\textbf{Student.} The criterion for classical axial channelling is supposed to be independent of the speed of the projectile. I doubt that for a particle as light as a positron. Where does the speed drop out?

\textbf{Lecturer.} Let us fix the model first. A particle of mass $M$ and positive charge $Z_1q_e$, with $q_e$ the elementary charge, moves near one straight, static string of atoms with atomic number $Z_2$ and spacing $d$. We work in the rest frame of the string and leave out spin forces, radiation and energy loss. With $e^2=q_e^2/4\pi\varepsilon_0$, an atom at distance $R$ contributes the potential energy $(Z_1Z_2e^2/R)\exp(-R/a)$, and we take the screening length $a$ to be independent of speed. Averaging along the string, the $z$ axis, gives at distance $r$ from it
\begin{equation}
U(r)=\frac{Z_1Z_2e^2}{d}\int_{-\infty}^{\infty}\frac{\exp\left(-\sqrt{r^2+z^2}/a\right)}{\sqrt{r^2+z^2}}\,dz=U_1K_0(r/a),\qquad U_1=\frac{2Z_1Z_2e^2}{d},
\label{eq:string}
\end{equation}
where $K_0$ is the modified Bessel function of the second kind. The particle arrives from far away with kinetic energy $E>U_1$ and momentum $p$, moving in a plane that contains the string. We define the critical angle $\psi_1$ as the angle of incidence, measured from the string, for which it turns back where $U=U_1$. That point lies at $r=0.457\,a$, whatever the energy.

\textbf{Student.} And what does ``classical'' mean here?

\textbf{Lecturer.} Let $p_\perp=p\sin\psi_1$ be the incident transverse momentum. We call the motion classical if a wave packet can have both a transverse width $\Delta x\ll a$ and a transverse momentum spread $\Delta p\ll p_\perp$. The uncertainty relation gives
\begin{equation}
\frac{\Delta x}{a}\,\frac{\Delta p}{p_\perp}\ge\frac{1}{2\kappa},\qquad \kappa=\frac{a\,p_\perp}{\hbar}.
\label{eq:kappa}
\end{equation}
So $\kappa$, the ratio of the screening length to the reduced transverse wavelength $\hbar/p_\perp$, must be large.

To find it, note that $U$ does not depend on $z$, so $p_z$ is conserved. Equate the Newtonian energies far away and at the turning point:
\begin{equation}
\frac{p_z^2}{2M}+\frac{p_\perp^2}{2M}=\frac{p_z^2}{2M}+U_1.
\label{eq:newton}
\end{equation}
Hence $p_\perp^2=2MU_1$ and $\sin^2\psi_1=U_1/E$, which for small angles reads $\psi_1=\sqrt{2Z_1Z_2e^2/(Ed)}$. The momentum is proportional to the speed and $\sin\psi_1$ is inversely proportional to it. With the electron mass $m_e$ and the Bohr radius $a_0=\hbar^2/(m_ee^2)$, the Newtonian value of $\kappa$ is
\begin{equation}
\kappa_0=\frac{a\sqrt{2MU_1}}{\hbar}=2a\sqrt{\frac{MZ_1Z_2}{m_ea_0d}}.
\label{eq:kappa0}
\end{equation}

\textbf{Student.} Then the speed vanished because you wrote the kinetic energy as a longitudinal part plus a transverse part. A relativistic energy does not split like that.

\textbf{Lecturer.} Yes, Eq.~\eqref{eq:newton} is where the non-relativistic assumption enters. The potential, the conservation of $p_z$ and the uncertainty relation did not use it, so we can drop it and keep them. Let $c$ be the speed of light and $W=Mc^2+E$ the conserved total energy. The energy--momentum relation, far away and at the turning point, gives
\begin{equation}
W^2=M^2c^4+c^2p_z^2+c^2p_\perp^2,\qquad (W-U_1)^2=M^2c^4+c^2p_z^2.
\end{equation}
Subtracting leaves
\begin{equation}
c^2p_\perp^2=U_1(2W-U_1).
\label{eq:pperp}
\end{equation}
Again $p_z$ has cancelled, but $W$ remains. Inserting this in Eq.~\eqref{eq:kappa},
\begin{equation}
\kappa=\kappa_0\sqrt{1+\eta},\qquad \eta=\frac{E-U_1/2}{Mc^2}.
\label{eq:rel}
\end{equation}
To separate the first correction, write the square root as
\begin{equation}
\frac{\kappa}{\kappa_0}=1+\frac{\eta}{2}-\delta,\qquad \delta=\frac{\eta^2}{2\left(1+\sqrt{1+\eta}\right)^2}.
\label{eq:first}
\end{equation}
The first relative correction is $\eta/2$, positive and linear in the energy. Since $\eta>0$, it overestimates the full change by less than $\eta^2/8$.

\textbf{Student.} I get about half of that. The relativistic momentum is $p=\sqrt{2ME}\,\sqrt{1+E/(2Mc^2)}$. Multiplying by $\sqrt{U_1/E}$ gives a relative correction $E/(4Mc^2)$.

\textbf{Lecturer.} You have kept the Newtonian angle. Dividing Eq.~\eqref{eq:pperp} by $c^2p^2=E(E+2Mc^2)$ gives
\begin{equation}
\sin^2\psi_1=\frac{U_1}{E}\,\frac{2Mc^2+2E-U_1}{2Mc^2+E}.
\label{eq:angle}
\end{equation}
To first order, $\sin\psi_1$ exceeds its Newtonian value at the same $E$ by the fraction $(E-U_1)/(4Mc^2)$. Add your $E/(4Mc^2)$ and you have $\eta/2$.

\textbf{Student.} What about Lorentz contraction? The positron sees the atoms closer together. Should I not also replace $d$ by $d/\gamma$, with $\gamma=W/(Mc^2)$?

\textbf{Lecturer.} A boost along the string changes neither a transverse length nor a transverse momentum. So $\kappa$ has the same value in all those frames, and we have already computed it in one of them. Your replacement, made in Eq.~\eqref{eq:kappa0}, gives $\kappa_0\sqrt{\gamma}$, while Eq.~\eqref{eq:rel} is $\kappa_0\sqrt{\gamma-U_1/(2Mc^2)}$. Making it in Eq.~\eqref{eq:rel} would count the factor $\sqrt{\gamma}$ twice.

\textbf{Student.} Then how large is the correction for positrons along Si $\langle110\rangle$?

\textbf{Lecturer.} Put $M=m_e$ and $Z_1=1$. As a model of that string take $Z_2=14$, an assumed spacing $d=0.38$~nm and an assumed screening length $a=0.02$~nm; the numbers that follow belong to this model. Then $U_1=106$~eV and $\kappa_0=1.06$, and the rest energy is $Mc^2=511$~keV. At $E=50$~keV the first correction is $\eta/2=4.89\%$ and the remainder is $\delta=0.11\%$, so that $\kappa=1.11$. The term in $U_1$ lowers $\eta/2$ by $U_1/(4Mc^2)$, which is 52 parts per million.

\textbf{Student.} A few per cent is easy to remove. I slow the positrons down by a factor of ten in speed, and your energy independence is restored.

\textbf{Lecturer.} Then you give up the averaging in Eq.~\eqref{eq:string}. As the premise for replacing atoms by a smooth string, we require that the incident particle advance at least one spacing while it drifts sideways by one screening length:
\begin{equation}
d\tan\psi_1\le a,\qquad\text{that is,}\qquad \sin^2\psi_1\le\frac{a^2}{a^2+d^2}.
\end{equation}
With the Newtonian angle this means
\begin{equation}
E\ge E_c=U_1\left(1+\frac{d^2}{a^2}\right),
\end{equation}
and $E_c=38.4$~keV in our model. With Eq.~\eqref{eq:angle} the condition becomes
\begin{equation}
E^2+2(Mc^2-E_c)E-E_c(2Mc^2-U_1)\ge0.
\end{equation}
Because $U_1<2Mc^2$, the quadratic has one positive and one negative root, and so
\begin{equation}
E\ge E_{\min}=E_c-Mc^2+\sqrt{M^2c^4+E_c(E_c-U_1)}.
\end{equation}
Here are Eqs.~\eqref{eq:rel} and \eqref{eq:first} at $E_{\min}$, in the first row, and at three higher energies.

\begin{center}
\begin{tabular}{cccc}
\hline
$E$ (keV) & first correction $\eta/2$ (\%) & full change $\kappa/\kappa_0-1$ (\%) & $\kappa$ \\
\hline
39.8 & 3.89 & 3.82 & 1.096 \\
50 & 4.89 & 4.77 & 1.106 \\
100 & 9.78 & 9.34 & 1.154 \\
200 & 19.6 & 18.0 & 1.245 \\
\hline
\end{tabular}
\end{center}

Since $\eta$ increases with $E$, the positron's $\kappa$ exceeds $\kappa_0$ by at least 3.8\% at every energy that the averaging premise admits.

\textbf{Student.} Would that floor not spoil the result for ions as well?

\textbf{Lecturer.} The threshold $E_c$ does not contain the mass, whereas $\eta$ falls as $1/M$ and $\kappa_0$ grows as $\sqrt{M}$. A proton on the same model string, with the same $a$, has the same $U_1$ and $E_c$. At 50~keV its first correction is 27 parts per million, and its $\kappa_0$ is 45.2.

\textbf{Student.} At least the correction has the helpful sign. Does it make the positron classical?

\textbf{Lecturer.} By Eq.~\eqref{eq:kappa}, the larger of the two relative spreads is at least $1/\sqrt{2\kappa}$. At 50~keV the correction lowers this bound from 0.69 to 0.67, so the two spreads still cannot both be small. To reach a chosen value $\kappa_*$, invert Eq.~\eqref{eq:rel}:
\begin{equation}
E=\frac{U_1}{2}+Mc^2\left(\frac{\kappa_*^2}{\kappa_0^2}-1\right).
\end{equation}
For $\kappa_*=10$ this is 45.4~MeV, or 89 times the rest energy. For any $E\le Mc^2$ we have $\eta<1$ and hence $\kappa<\sqrt{2}\,\kappa_0=1.49$. A non-relativistic positron on this model string therefore fails the criterion $\kappa\gg1$, with the correction or without it.

How does $\kappa$ grow from there as the positron becomes relativistic? The plot follows it on the same model string, with $\kappa_0=1.06$, from just above $E_{\min}$ upwards: it stays close to the Newtonian value while $E\ll Mc^2=511$~keV, then grows only as $\sqrt{E}$ and reaches $\kappa_*=10$ at 45.4~MeV. The first-order form follows the full result at low energy, but beyond the rest energy it increasingly overestimates $\kappa$ and would promise classical motion far too early.

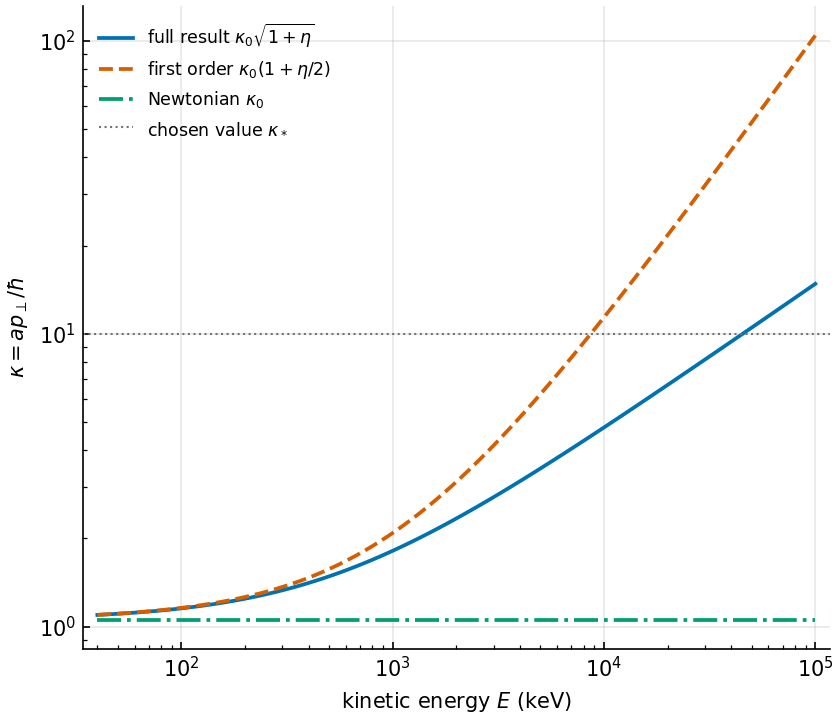

